\section*{Are the phonons hot enough? Aluminium at 500 K}

\textbf{Student.} The high-temperature resistivity is supposed to be
\begin{equation}
\rho_0=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar\,\epsilon_0\Omega_p^2},\qquad
\frac{1}{\tau_0}=\frac{2\pi\lambda_{\rm tr}k_BT}{\hbar}.
\label{eq:classical}
\end{equation}
It treats the phonons as classical. But aluminium has a Debye temperature $\Theta=428$~K (compiled value, Wikipedia), and I want $\rho$ at $T=500$~K. The ratio $\Theta/T$ is 0.856. Why should I trust the formula?

\textbf{Lecturer.} Let's find where the classical step enters. Take a cubic metal with harmonic phonons in equilibrium. A force $F$ along $x$ shifts the occupation to $f_k=f^0_k+(-\partial f^0/\partial\varepsilon)\,\phi_k$. Let $P_{kk'}$ be the equilibrium transition rate, symmetric by detailed balance. The linearised Boltzmann equation is
\begin{equation}
F v_x\left(-\frac{\partial f^0}{\partial\varepsilon}\right)=\frac{1}{k_BT}\sum_{k'}P_{kk'}(\phi_k-\phi_{k'}).
\end{equation}
Assume $\phi_k=F\tau v_x$ with one time $\tau$, multiply by $v_x$ and sum over $k$:
\begin{equation}
\frac1\tau=\frac{\sum_{kk'}P_{kk'}(v_x-v_x')^2}{2k_BT\sum_k v_x^2(-\partial f^0/\partial\varepsilon)} .
\label{eq:rate}
\end{equation}
The current then gives $\rho=1/(\epsilon_0\Omega_p^2\tau)$, where $\epsilon_0\Omega_p^2=(2e^2/V)\sum_k v_x^2(-\partial f^0/\partial\varepsilon)$. Here $V$ is the volume, and the sums run over one spin.

\textbf{Student.} No phonon temperature has appeared yet.

\textbf{Lecturer.} It sits in $P_{kk'}$. With coupling $g$ and Bose occupation $n$, the golden rule gives, for each phonon branch,
\begin{equation}
P_{kk'}=\frac{2\pi}{\hbar}|g|^2f^0_k(1-f^0_{k'})\left[n\,\delta(\varepsilon'-\varepsilon-\hbar\omega)+(n+1)\,\delta(\varepsilon'-\varepsilon+\hbar\omega)\right].
\end{equation}
Hold $g$, the velocities and the density of states at their Fermi-surface values. The energy integral of $f^0(1-f^0)$ is $\hbar\omega(n+1)$ for absorption and $\hbar\omega\,n$ for emission. Each process therefore contributes $\hbar\omega\,n(n+1)$. Collect the rest in the transport spectrum
\begin{equation}
\alpha^2_{\rm tr}F(\omega)=\frac{1}{2\hbar N\langle v_x^2\rangle_{\rm FS}}\sum_{kk'}|g|^2(v_x-v_x')^2\,\delta(\varepsilon)\,\delta(\varepsilon')\,\delta(\omega-\omega_q),
\end{equation}
with $N$ the density of states per spin, energies measured from the Fermi level, and a sum over branches implied. Equation (\ref{eq:rate}) becomes
\begin{equation}
\frac1\tau=\frac{4\pi\hbar}{k_BT}\int_0^\infty d\omega\,\alpha^2_{\rm tr}F(\omega)\,\omega\,n(n+1).
\label{eq:full}
\end{equation}
Now replace $n(n+1)$ by $(k_BT/\hbar\omega)^2$ and define $\lambda_{\rm tr}=2\int_0^\infty d\omega\,\alpha^2_{\rm tr}F/\omega$. Out comes (\ref{eq:classical}). That replacement is the assumption.

\textbf{Student.} Then it looks worse than I feared. With $u=\hbar\omega/k_BT$, the occupation is $n=1/u-1/2+\dots$, so the first correction is linear in $u$.

\textbf{Lecturer.} For $n$ alone, yes. But the rate contains $n(n+1)=(n+\tfrac12)^2-\tfrac14$, and $n+\tfrac12=\tfrac12\coth(u/2)=1/u+u/12+\dots$ is odd in $u$. Squaring,
\begin{equation}
u^2n(n+1)=1+\frac{u^2}{6}-\frac{u^2}{4}+\dots=1-\frac{u^2}{12}+\dots
\end{equation}
The linear terms cancel. Hence
\begin{equation}
\rho=\rho_0\left[1-\frac{\hbar^2\langle\omega^2\rangle}{12(k_BT)^2}+\dots\right],\qquad
\langle\omega^2\rangle=\frac{2}{\lambda_{\rm tr}}\int_0^\infty d\omega\,\omega\,\alpha^2_{\rm tr}F(\omega).
\label{eq:correction}
\end{equation}

\textbf{Student.} You still need the spectrum, and all I have is a Debye temperature.

\textbf{Lecturer.} So we assume a model: $\alpha^2_{\rm tr}F=2\lambda_{\rm tr}(\omega/\omega_D)^4$ up to $\omega_D=k_B\Theta/\hbar$, and zero above. This satisfies the definition of $\lambda_{\rm tr}$. With $y=\omega/\omega_D$,
\begin{equation}
\frac{\langle\omega^2\rangle}{\omega_D^2}=\frac{\int_0^1y^5\,dy}{\int_0^1y^3\,dy}=\frac23,
\qquad
\frac{\rho-\rho_0}{\rho_0}=-\frac{1}{18}\left(\frac{\Theta}{T}\right)^2+\dots
\end{equation}
At 500~K the first correction is $-4.07\,\%$. Neither $\lambda_{\rm tr}$ nor $\Omega_p$ is needed for this ratio.

\textbf{Student.} You truncated a series at $\Theta/T=0.856$. Show me the rest.

\textbf{Lecturer.} Integrate (\ref{eq:full}) numerically with the same spectrum. It gives $\rho/\rho_0=0.9604$, against $0.9593$ from the first correction.

The numerical integration of (\ref{eq:full}) can be repeated at other temperatures: the plot shows the resulting $\rho/\rho_0$ against $T$, together with the first correction, for the same spectrum and $\Theta=428$~K. At 500~K the two curves nearly coincide, a little below the classical value. On cooling both fall away from it, and the truncated series drops too fast.

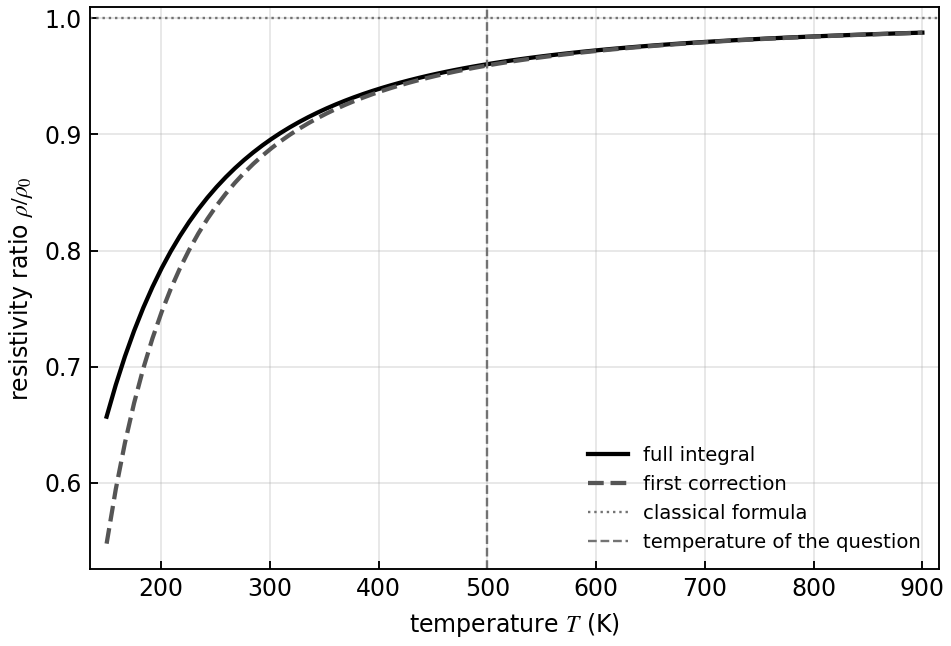

\textbf{Student.} And if the spectrum has a different shape?

\textbf{Lecturer.} If it still ends at $\omega_D$, then $\langle\omega^2\rangle\le\omega_D^2$. The first correction is then at most $(\Theta/T)^2/12$ in magnitude, which is 6.11\,\% here.

\textbf{Student.} Fine, but I can dodge it. I'll get $\lambda_{\rm tr}$ from the slope $d\rho/dT$ instead of from $\rho/T$.

\textbf{Lecturer.} Differentiate first. At fixed $\lambda_{\rm tr}$ and $\Omega_p$, the model gives
\begin{equation}
\frac{d\rho}{dT}=\frac{\rho_0}{T}\left[1+\frac{1}{18}\left(\frac{\Theta}{T}\right)^2+\dots\right].
\end{equation}
To this order, using (\ref{eq:classical}) makes $\lambda_{\rm tr}$ too small by 4.07\,\% if you start from $\rho/T$, and too large by the same fraction if you start from the slope. The average of $\rho/T$ and $d\rho/dT$ cancels the first correction.